## Charge radius and quadrupole moment of a deformed drop

**Student:** For a uniform, volume-conserving nucleus with surface proportional to $1+\beta Y_{20}$, the general statement reads

$$\langle r^2\rangle\simeq\frac35R^2\left(1+\frac{5\beta^2}{4\pi}\right),\qquad Q_0\simeq\frac{3ZR^2\beta}{\sqrt{5\pi}}\,(1+0.36\,\beta).$$

What has been dropped?

**Lecturer:** Terms beyond $\beta^2$. Solve the smallest model: one shape coordinate and one rotational state. Spread the charge $Ze$ uniformly inside

$$r_s(\theta)=cR\,[1+aP_2(\cos\theta)],\qquad a=\beta\sqrt{\frac{5}{4\pi}}.$$

Here $P_2(x)=(3x^2-1)/2$, $\theta$ is measured from the symmetry axis $z$, $R$ is the radius of the sphere of equal volume, and $-1<a<2$ keeps $r_s$ positive. With brackets denoting charge averages, the intrinsic moment is the area $Q_0=Z\langle3z^2-r^2\rangle=2Z\langle r^2P_2\rangle$.

**Student:** Why the factor $c$? Since $P_2$ averages to zero, isn't the volume conserved already?

**Lecturer:** To first order, but the volume involves $r_s^3$. The solid-angle averages $\overline{P_2^n}$ for $n=1,\dots,6$ are $0,\ \frac15,\ \frac2{35},\ \frac3{35},\ \frac4{77},\ \frac{53}{1001}$. Volume conservation therefore requires

$$c^{-3}=\overline{(1+aP_2)^3}=1+\frac35a^2+\frac2{35}a^3.$$

Radial integration gives $\langle r^2\rangle=3\overline{r_s^5}/(5R^3)$ and $Q_0=6Z\,\overline{P_2r_s^5}/(5R^3)$, so in closed form

$$\langle r^2\rangle=\frac35R^2c^5\left(1+2a^2+\frac47a^3+\frac37a^4+\frac4{77}a^5\right),$$

$$Q_0=\frac65ZR^2c^5\left(a+\frac47a^2+\frac67a^3+\frac{20}{77}a^4+\frac{53}{1001}a^5\right).$$

**Student:** Your radius contains $2a^2$, twice the claimed $5\beta^2/4\pi$.

**Lecturer:** The factor $c^5=1-a^2-\frac2{21}a^3+O(a^4)$ removes half:

$$\langle r^2\rangle=\frac35R^2\left[1+a^2+\frac{10}{21}a^3+O(a^4)\right],$$

$$Q_0=\frac65ZR^2\left[a+\frac47a^2-\frac17a^3+O(a^4)\right].$$

Stop at $a^2$ and you recover both formulas, with $\frac27\sqrt{5/\pi}=0.3604$ as the coefficient of $\beta$ in the bracket of $Q_0$.

**Student:** But the nucleus rotates. Why should the laboratory see $Q_0$?

**Lecturer:** It sees a fraction. Take a rigid axial rotor of spin $I$ in its band head, with projection $K=I$ on the symmetry axis. The spectroscopic moment $Q$ is the moment about the laboratory axis in the state with projection $M=I$ on that axis. By the addition theorem, a drop tilted by $\vartheta$ contributes $Q_0P_2(\cos\vartheta)$.

The rotor state is the Wigner function $D^I_{II}$, of modulus $\cos^{2I}(\vartheta/2)$. The variable $t=\cos^2(\vartheta/2)$ thus has probability density $(2I+1)t^{2I}$, and $P_2=6t^2-6t+1$:

$$\frac{Q}{Q_0}=(2I+1)\int_0^1t^{2I}(6t^2-6t+1)\,dt=\frac{I(2I-1)}{(I+1)(2I+3)}.$$

This step needs no expansion in $\beta$.

**Student:** Doesn't the drop's end-for-end symmetry require a $K=-I$ component too?

**Lecturer:** That component replaces $t$ by $1-t$, leaving $P_2$ unchanged. The cross terms vanish on integrating over rotations about the symmetry axis, so the ratio stands.

**Student:** Then how much does the truncation cost for $^{175}$Lu?

**Lecturer:** With $Z=71$, $A=175$ and $I=7/2$, the ratio is $Q/Q_0=7/15$. Assume $\beta=0.3$ and $R=r_0A^{1/3}$ with an assumed $r_0=1.2$ fm, so the numbers are the model's. Then $R=6.71$ fm, and the sphere has $\langle r^2\rangle_{\rm sph}=\frac35R^2=27.0$ fm².

| Quantity (fm²) | Closed form | Through $\beta^2$ |
|---|---|---|
| $\langle r^2\rangle-\langle r^2\rangle_{\rm sph}$ | 1.026 | 0.968 |
| $Q_0$ | 799 | 805 |
| $Q$ | 373 | 376 |

The closed form lies 6.0% above the truncated radius increment and 0.71% below the truncated moments.

The truncation costs more in the radius increment than in the moments over the whole range plotted, where the curves give the percentage by which the closed form departs from the result through $\beta^2$ and depend on $\beta$ alone, not on $Z$ or $R$. The cubic term by itself predicts a relative deviation of $10a/21$ for the increment, but higher orders bend the curve below that line, already visibly at our $\beta=0.3$. The deviation of the moments starts only at order $a^2$ and has the opposite sign.

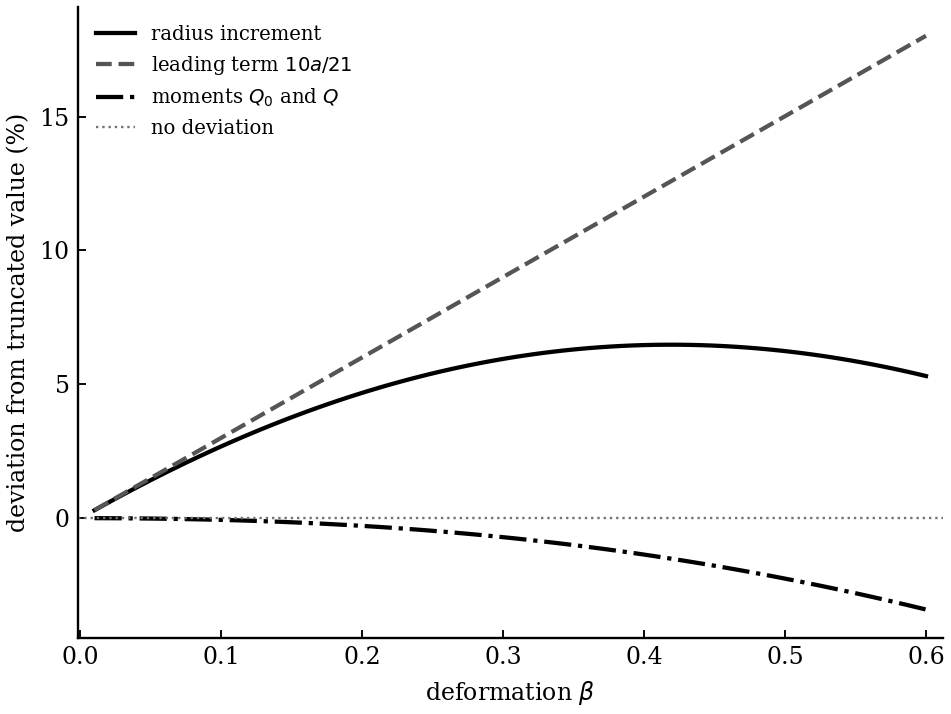

**Student:** For $I=1/2$ your $Q$ vanishes. Has the deformation disappeared?

**Lecturer:** No, the orientation average of $P_2$ has. Since $r^2$ is invariant under rotation, the same drop keeps its full radius increment at $Q=0$.